\section*{From a chain of oscillators to a classical field}

\subsection*{Model, limit and result}

Take $N$ equal masses $M$ on a ring of length $\ell=Na$. Mass $n$ has its rest position at $x_n=na$ and a displacement $u_n(t)$ along the ring, with $u_{n+N}=u_n$. A spring of stiffness $K$ joins each pair of neighbours, and a pinning spring of stiffness $K_0$ ties each mass to its rest position. We take $M>0$, $K>0$, $K_0\ge0$ and treat the motion classically. With a dot for the time derivative, the kinetic and potential energies are
\begin{equation}\label{eq:TU}
T=\sum_{n=0}^{N-1}\frac M2\dot u_n^2,\qquad
U=\sum_{n=0}^{N-1}\left[\frac K2(u_{n+1}-u_n)^2+\frac{K_0}2u_n^2\right].
\end{equation}

The continuum limit is a sequence of such chains with $a\to0$ and $N\to\infty$, in which $\ell$ and the three quantities
\begin{equation}\label{eq:scale}
\mu=\frac Ma,\qquad Y=Ka,\qquad \kappa=\frac{K_0}a
\end{equation}
are held fixed. They are the mass per length, the stretching modulus (a force) and the pinning stiffness per length. Thus $M$ and $K_0$ shrink in proportion to $a$, while $K$ grows as $1/a$. Every chain of the sequence has the same values of
\begin{equation}\label{eq:v}
v^2=\frac Y\mu=\frac{Ka^2}M,\qquad \omega_0^2=\frac\kappa\mu=\frac{K_0}M .
\end{equation}

We shall show that the limit is a field $\phi(x,t)$ with the Lagrangian density
\begin{equation}\label{eq:L}
\mathcal L=\frac\mu2\phi_t^2-\frac Y2\phi_x^2-\frac\kappa2\phi^2 ,
\end{equation}
where the subscripts $t$ and $x$ denote partial derivatives. The field obeys the Klein--Gordon equation, with the dispersion relation that belongs to it:
\begin{equation}\label{eq:KG}
\phi_{tt}-v^2\phi_{xx}+\omega_0^2\phi=0,\qquad \omega_k^2=v^2k^2+\omega_0^2 .
\end{equation}
Its momentum density $\Pi$ and Hamiltonian density $\mathcal H$ are
\begin{equation}\label{eq:H}
\Pi=\mu\phi_t,\qquad
\mathcal H=\Pi\phi_t-\mathcal L=\frac{\Pi^2}{2\mu}+\frac Y2\phi_x^2+\frac\kappa2\phi^2 .
\end{equation}
Frequencies and $v$ are taken non-negative. Route A takes the limit in the action and then finds the equation of motion. Route B solves the motion of the finite chain and then takes the limit of the solutions.

\subsection*{Route A: the limit of the action, then its variation}

\paragraph{A1. The Lagrangian becomes an integral.}
Let $\phi(x,t)$ be real, twice continuously differentiable and $\ell$-periodic in $x$, for $t_1\le t\le t_2$. It is the same function for every $a$, and it need not obey any equation of motion. Sample it by setting $u_n(t)=\phi(x_n,t)$. By the mean value theorem, each interval $(x_n,x_{n+1})$ contains a point $\xi_n$ with $u_{n+1}-u_n=a\,\phi_x(\xi_n,t)$. Inserting this and \eqref{eq:scale} into \eqref{eq:TU} gives
\begin{equation}
T-U=\sum_n a\left[\frac\mu2\phi_t(x_n,t)^2-\frac Y2\phi_x(\xi_n,t)^2-\frac\kappa2\phi(x_n,t)^2\right].
\end{equation}
Each of the three terms is a Riemann sum of a continuous function. As $a\to0$ the whole expression therefore tends to $\int_0^\ell\mathcal L\,dx$, with $\mathcal L$ given by \eqref{eq:L}. The integrands are uniformly continuous on the closed rectangle in $x$ and $t$, so the convergence is uniform in time, and the action $\int(T-U)\,dt$ tends to
\begin{equation}\label{eq:S}
S[\phi]=\int_{t_1}^{t_2}dt\int_0^\ell dx\;\mathcal L(\phi,\phi_t,\phi_x).
\end{equation}

\paragraph{A2. Stationarity gives the Euler--Lagrange equation.}
We postulate Hamilton's principle for the field: the motion makes $S$ stationary among fields with the same values at $t_1$ and $t_2$. In this step $\mathcal L$ may be any twice continuously differentiable function of its three arguments. Replace $\phi$ by $\phi+\epsilon\eta$, where $\eta(x,t)$ is smooth, $\ell$-periodic and zero at both end times. By the chain rule, the derivative of the action at $\epsilon=0$ is
\begin{equation}
\delta S=\int_{t_1}^{t_2}dt\int_0^\ell dx\left[\frac{\partial\mathcal L}{\partial\phi}\eta+\frac{\partial\mathcal L}{\partial\phi_t}\eta_t+\frac{\partial\mathcal L}{\partial\phi_x}\eta_x\right].
\end{equation}
Integrate the second term by parts in $t$ and the third by parts in $x$:
\begin{equation}\label{eq:var}
\begin{split}
\delta S={}&\int_{t_1}^{t_2}dt\int_0^\ell dx\;\eta\left[\frac{\partial\mathcal L}{\partial\phi}-\partial_t\frac{\partial\mathcal L}{\partial\phi_t}-\partial_x\frac{\partial\mathcal L}{\partial\phi_x}\right]\\
&+\int_0^\ell dx\left[\eta\frac{\partial\mathcal L}{\partial\phi_t}\right]_{t_1}^{t_2}
+\int_{t_1}^{t_2}dt\left[\eta\frac{\partial\mathcal L}{\partial\phi_x}\right]_0^\ell .
\end{split}
\end{equation}
The first boundary term vanishes because $\eta$ is zero at the end times, and the second vanishes by periodicity. The bracket in the double integral is continuous. If it were non-zero at an interior point, it would keep its sign in a neighbourhood of that point, and a non-negative bump $\eta$ confined to the neighbourhood would give $\delta S\ne0$. Hence $\delta S=0$ for all admissible $\eta$ is equivalent to the Euler--Lagrange field equation
\begin{equation}\label{eq:EL}
\partial_t\frac{\partial\mathcal L}{\partial\phi_t}+\partial_x\frac{\partial\mathcal L}{\partial\phi_x}-\frac{\partial\mathcal L}{\partial\phi}=0 .
\end{equation}

\paragraph{A3. The field equation of the chain.}
For the density \eqref{eq:L},
\begin{equation}
\frac{\partial\mathcal L}{\partial\phi_t}=\mu\phi_t,\qquad
\frac{\partial\mathcal L}{\partial\phi_x}=-Y\phi_x,\qquad
\frac{\partial\mathcal L}{\partial\phi}=-\kappa\phi ,
\end{equation}
so \eqref{eq:EL} reads $\mu\phi_{tt}-Y\phi_{xx}+\kappa\phi=0$. Division by $\mu$ gives the Klein--Gordon equation. A wave $\phi=b\cos(kx-\omega t)$ is periodic when $k$ is an integer multiple of $2\pi/\ell$, and it solves the equation when $-\omega^2+v^2k^2+\omega_0^2=0$. This establishes both parts of \eqref{eq:KG}.

\paragraph{A4. Momentum and energy.}
Define the momentum density by $\Pi=\partial\mathcal L/\partial\phi_t=\mu\phi_t$. Substituting $\phi_t=\Pi/\mu$ in the Legendre transform $\mathcal H=\Pi\phi_t-\mathcal L$ gives \eqref{eq:H}. Differentiation then yields
\begin{equation}
\partial_t\mathcal H+\partial_x(-Y\phi_t\phi_x)=\phi_t\,(\mu\phi_{tt}-Y\phi_{xx}+\kappa\phi).
\end{equation}
The right side is zero on a solution, so $-Y\phi_t\phi_x$ is the energy flux. The integral of its $x$ derivative around the ring vanishes, and $H=\int_0^\ell\mathcal H\,dx$ is conserved.

\subsection*{Route B: the normal modes, then their limit}

\paragraph{B1. Newton's law and its solution.}
Adding the forces of the three springs attached to mass $n$ gives
\begin{equation}\label{eq:newton}
M\ddot u_n=K(u_{n+1}-2u_n+u_{n-1})-K_0u_n .
\end{equation}
Take $N$ odd, and let $k=2\pi j/\ell$ with integer $j$ and $|j|\le(N-1)/2$. These $N$ wave numbers satisfy $|k|a<\pi$. Summing a geometric series shows that $a\sum_n e^{i(k-k')x_n}=\ell\,\delta_{kk'}$. The $N$ waves are thus orthogonal, and any displacement pattern has a unique expansion
\begin{equation}\label{eq:modes}
u_n(t)=\frac1{\sqrt\ell}\sum_k q_k(t)\,e^{ikx_n},\qquad q_{-k}=q_k^* ,
\end{equation}
where the second relation makes $u_n$ real. The second difference in \eqref{eq:newton} multiplies each wave by $e^{ika}-2+e^{-ika}=-4\sin^2(ka/2)$. The equations therefore separate into
\begin{equation}\label{eq:Om}
\ddot q_k=-\Omega_k^2q_k,\qquad
\Omega_k^2=\omega_0^2+\frac{4v^2}{a^2}\sin^2\frac{ka}2 ,
\end{equation}
where we used $K/M=v^2/a^2$ from \eqref{eq:v}. Their solutions are
\begin{equation}\label{eq:sol}
q_k(t)=q_k(0)\cos\Omega_kt+\dot q_k(0)\,\frac{\sin\Omega_kt}{\Omega_k},
\end{equation}
with the last fraction read as $t$ when $\Omega_k=0$.

\paragraph{B2. The limit of the frequencies.}
Put $z=|k|a/2$ and define $\omega_k=(\omega_0^2+v^2k^2)^{1/2}$. The frequencies $\omega_k$ and $\Omega_k$ are the values of the function $(\omega_0^2+y^2)^{1/2}$ at $y=2vz/a$ and at $y=(2v/a)\sin z$. For $y>0$ the slope of this function lies between 0 and 1. Together with $0\le z-\sin z\le z^3/6$, this gives
\begin{equation}\label{eq:bound}
0\le\omega_k-\Omega_k\le\frac{2v}a\,\frac{z^3}6=v|k|\,\frac{(ka)^2}{24}.
\end{equation}
At fixed $k$ the lattice frequency $\Omega_k$ therefore tends to $\omega_k$.

\paragraph{B3. The limit of the motion.}
Choose initial amplitudes $q_k(0)$ and $\dot q_k(0)$ that are independent of $a$ and vanish for $|k|>\Lambda$, with $\Lambda$ fixed and $\Lambda a<\pi$. Let $Q_k(t)$ be the expression \eqref{eq:sol} with $\omega_k$ in place of $\Omega_k$, and define
\begin{equation}\label{eq:field}
\phi(x,t)=\frac1{\sqrt\ell}\sum_{|k|\le\Lambda}Q_k(t)\,e^{ikx}.
\end{equation}
The sum is finite, so we may differentiate term by term. The operator $\partial_t^2-v^2\partial_x^2+\omega_0^2$ multiplies each term by $-\omega_k^2+v^2k^2+\omega_0^2=0$. Hence $\phi$ obeys \eqref{eq:KG}.

To compare this field with the chain, use $|\cos\Omega t-\cos\omega t|\le|\omega-\Omega|\,t$ for $t\ge0$. Integration over time shows that $\sin(\Omega t)/\Omega$ and $\sin(\omega t)/\omega$ differ by at most $|\omega-\Omega|\,t^2/2$. With \eqref{eq:bound} we obtain
\begin{equation}\label{eq:conv}
|u_n(t)-\phi(x_n,t)|\le\frac{v\Lambda^3a^2}{24\sqrt\ell}\sum_{|k|\le\Lambda}\left(|q_k(0)|\,t+|\dot q_k(0)|\,\frac{t^2}2\right).
\end{equation}
On each fixed time interval the motion of the chain thus converges to the field, with an error bounded by a constant times $a^2$. The velocities converge too, because the time derivative of \eqref{eq:sol} is continuous in $\Omega_k$.

\paragraph{B4. Energy and Lagrangian.}
Insert \eqref{eq:modes} into \eqref{eq:TU}. Orthogonality and $|e^{ika}-1|^2=4\sin^2(ka/2)$ give
\begin{equation}
T=\frac\mu2\sum_k|\dot q_k|^2,\qquad U=\frac\mu2\sum_k\Omega_k^2|q_k|^2 .
\end{equation}
In the limit $q_k$ becomes $Q_k$ and $\mu\Omega_k^2$ becomes $Yk^2+\kappa$. Parseval's theorem, applied to \eqref{eq:field} and its derivatives, turns the sums into integrals:
\begin{equation}
T\to\int_0^\ell\frac\mu2\phi_t^2\,dx,\qquad
U\to\int_0^\ell\left(\frac Y2\phi_x^2+\frac\kappa2\phi^2\right)dx .
\end{equation}
The difference $T-U$ has the density \eqref{eq:L}. The particle momentum is $p_n=M\dot u_n$, so the momentum per length $p_n/a$ tends to $\Pi=\mu\phi_t$. The total energy $T+U=\sum_np_n\dot u_n-(T-U)$ then has the density \eqref{eq:H}.

The Poisson brackets $\{u_n,p_m\}=\delta_{nm}$ identify $\Pi$ as the canonical partner of $\phi$. For smooth periodic functions $f$ and $g$,
\begin{equation}
\Big\{\sum_n a f(x_n)u_n,\ \sum_m a\,g(x_m)\frac{p_m}a\Big\}=\sum_n a f(x_n)g(x_n)\to\int_0^\ell fg\,dx ,
\end{equation}
which is the meaning of the equal-time relation $\{\phi(x),\Pi(x')\}=\delta(x-x')$ on the ring.

\paragraph{B5. Stationarity as a consequence.}
Let $S$ be the integral over $x$ and $t$ of the density found in B4. Take a smooth, real, periodic $\eta$ that vanishes at the end times, with Fourier coefficients $\eta_k(t)$ normalised as in \eqref{eq:field}. Since $S$ is quadratic in the field,
\begin{equation}
S[\phi+\epsilon\eta]-S[\phi]=\epsilon\mu\sum_{|k|\le\Lambda}\int_{t_1}^{t_2}\big(\dot Q_k^*\dot\eta_k-\omega_k^2Q_k^*\eta_k\big)\,dt+\epsilon^2S[\eta].
\end{equation}
Integration by parts turns each integrand into $-(\ddot Q_k^*+\omega_k^2Q_k^*)\eta_k$, which is zero. The term linear in $\epsilon$ vanishes, so the limit of the Newtonian motion makes the field action stationary.

\paragraph{B6. The dispersion error.}
For $k\ne0$ define the relative error $\Delta=(\omega_k-\Omega_k)/\omega_k$. Without pinning, $\omega_k=v|k|$ and
\begin{equation}\label{eq:err}
\Delta=1-\frac{\sin(ka/2)}{ka/2}=\frac{(ka)^2}{24}-\frac{(ka)^4}{1920}+\dots
\end{equation}
For $|k|a<\pi$ the terms alternate in sign and decrease in size. Thus $(ka)^2/24$ is both the leading term and an upper bound, and it exceeds $\Delta$ by at most $(ka)^4/1920$. With pinning, expansion of \eqref{eq:Om} at fixed $k$ gives $\Omega_k^2=\omega_k^2-v^2k^4a^2/12+O(a^4)$, so that
\begin{equation}
\Delta=\frac{v^2k^2}{v^2k^2+\omega_0^2}\,\frac{(ka)^2}{24}+O(a^4).
\end{equation}

\subsection*{What each route assumes}

Both routes start from classical mechanics, the energies \eqref{eq:TU}, a periodic ring and the scaling \eqref{eq:scale}. Their further premises differ.

\paragraph{Route A.}
The first premise is that the displacements sample one smooth field that stays fixed as $a\to0$. To see its role, take $u_n=b\cos kx_n$ with an allowed $k$ and $0<|k|a<\pi$. The energy in the coupling springs is $NKb^2\sin^2z$, with $z=|k|a/2$, whereas the integral of $Y\phi_x^2/2$ for $\phi=b\cos kx$ is $NKb^2z^2$. Their ratio $(\sin z/z)^2$ tends to 1 at fixed wavelength. If the wavelength is instead kept at three spacings, the ratio stays at $27/(4\pi^2)$, or 0.684, however small $a$ becomes.

The second premise is Hamilton's principle for the limiting action. Step A1 proves that the action converges on each fixed field. That the stationary points of $S$ describe the motion is postulated in A2.

The third premise is a boundary condition that removes the last term of \eqref{eq:var}. Periodicity does this, and so do fixed ends, where $\eta=0$. At free ends $\eta$ is arbitrary, and stationarity requires the additional condition $Y\phi_x=0$ there.

Linearity of the forces enters neither the Riemann-sum argument nor the variation. If the pinning energy of a site is replaced by $aW(u_n)$, with $W$ twice continuously differentiable, the same steps give $\mu\phi_{tt}-Y\phi_{xx}+W'(\phi)=0$.

\paragraph{Route B.}
The first premise is that the forces are linear and all sites are equivalent. These two properties let the waves separate in \eqref{eq:Om}. A force proportional to $u_n^3$ would contain products of three waves and couple their amplitudes.

The second premise is that the initial data have a fixed largest wave number $\Lambda$. This makes the sums finite and justifies taking limits and derivatives term by term. Choosing $N$ odd pairs each non-zero $k$ with a distinct $-k$.

The third premise is that the time interval stays fixed as $a\to0$. At finite $a$ the phase difference $(\omega_k-\Omega_k)t$ of a mode with $k\ne0$ grows without bound, and so does the right side of \eqref{eq:conv} for data containing such a mode.

Route B postulates no variational principle for the field. Under its premises, B3 and B5 prove what A2 postulates: solving the chain and then taking the limit gives a field that makes the limiting action stationary.

\subsection*{Longitudinal waves along [100] in copper}

Model face-centred cubic copper as a stack of rigid (100) planes that move along their normal, with harmonic springs between adjacent planes. For a cubic cell of edge $d$, the planes are $a=d/2$ apart and the area per atom in a plane is $A=d^2/2$. Counting energies per atom of a plane gives the chain \eqref{eq:TU}, with $M$ the atomic mass. A rigid translation of a free crystal costs no energy, so $K_0=0$ and $\omega_0=0$.

A uniform strain $\phi_x$ along [100], with no transverse strain, stores the energy $C_{11}\phi_x^2/2$ per volume. Multiplying by $A$ and comparing with $Y\phi_x^2/2$ gives
\begin{equation}
Y=C_{11}A,\qquad K=\frac Ya=C_{11}d,\qquad v^2=\frac{C_{11}d^3}{4M}=\frac{C_{11}}\rho ,
\end{equation}
where $\rho=4M/d^3$ is the mass density.

We use the compiled room-temperature value of $C_{11}$, 168.3 GPa (listed by Blaschke), an atomic mass of 63.546 amu and an assumed cell edge of 0.36 nm. The results belong to this model, with its assumed edge and its coupling of adjacent planes. The spacing $a$ is 0.180 nm, the stiffness $K$ is 60.6 N/m, and the speed $v$ is 4.31 km/s. For a periodic stack of 45 planes, \eqref{eq:Om} and \eqref{eq:err} give the following modes, with wavelength $\lambda=\ell/j$.

\begin{center}
\begin{tabular}{cccccc}
$j$ & $\lambda$ (nm) & $\omega_k/2\pi$ (THz) & $\Omega_k/2\pi$ (THz) & $\Delta$ (\%) & $(ka)^2/24$ (\%)\\
\hline
1 & 8.10 & 0.5325 & 0.5321 & 0.0812 & 0.0812\\
3 & 2.70 & 1.597 & 1.586 & 0.729 & 0.731\\
9 & 0.900 & 4.792 & 4.483 & 6.45 & 6.58\\
15 & 0.540 & 7.987 & 6.605 & 17.3 & 18.3
\end{tabular}
\end{center}

By \eqref{eq:bound}, the frequency error stays within a tolerance $\Delta_*$ whenever $\lambda\ge2\pi a/\sqrt{24\Delta_*}$. For a tolerance of 0.01, this condition admits wavelengths of 2.31 nm and longer. Agreement of the displacements also requires a small accumulated phase difference. For the mode $j=1$, chain and field drift apart by one radian in the time $1/(\omega_k\Delta)$, which is 368 ps, or 196 periods of the continuum wave.

Step B2 showed that $\Omega_k$ approaches $\omega_k$ from below as $ka\to0$; the figure plots both frequencies up to $k=\pi/a$ for the copper model, with $a=0.180$ nm, $v=4.31$ km/s and $\omega_0=0$, and marks the four modes of the table. To the left of the vertical line, which stands at the wavelength 2.31 nm, the chain follows the straight line of the field to within 1\%. At shorter wavelengths it falls increasingly below that line and levels off at 7.63 THz.

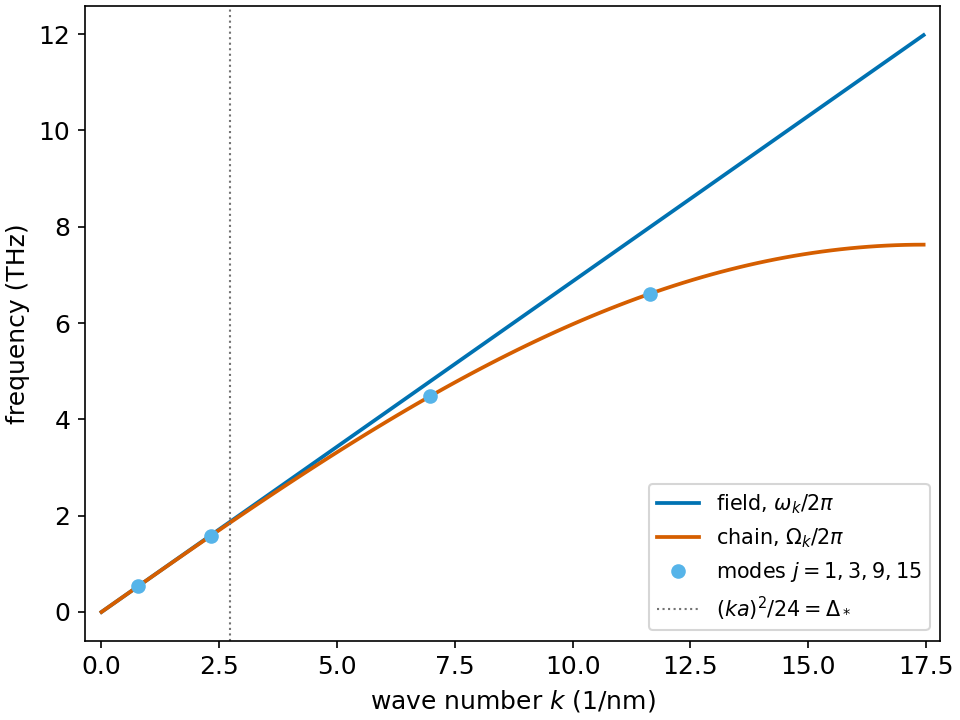

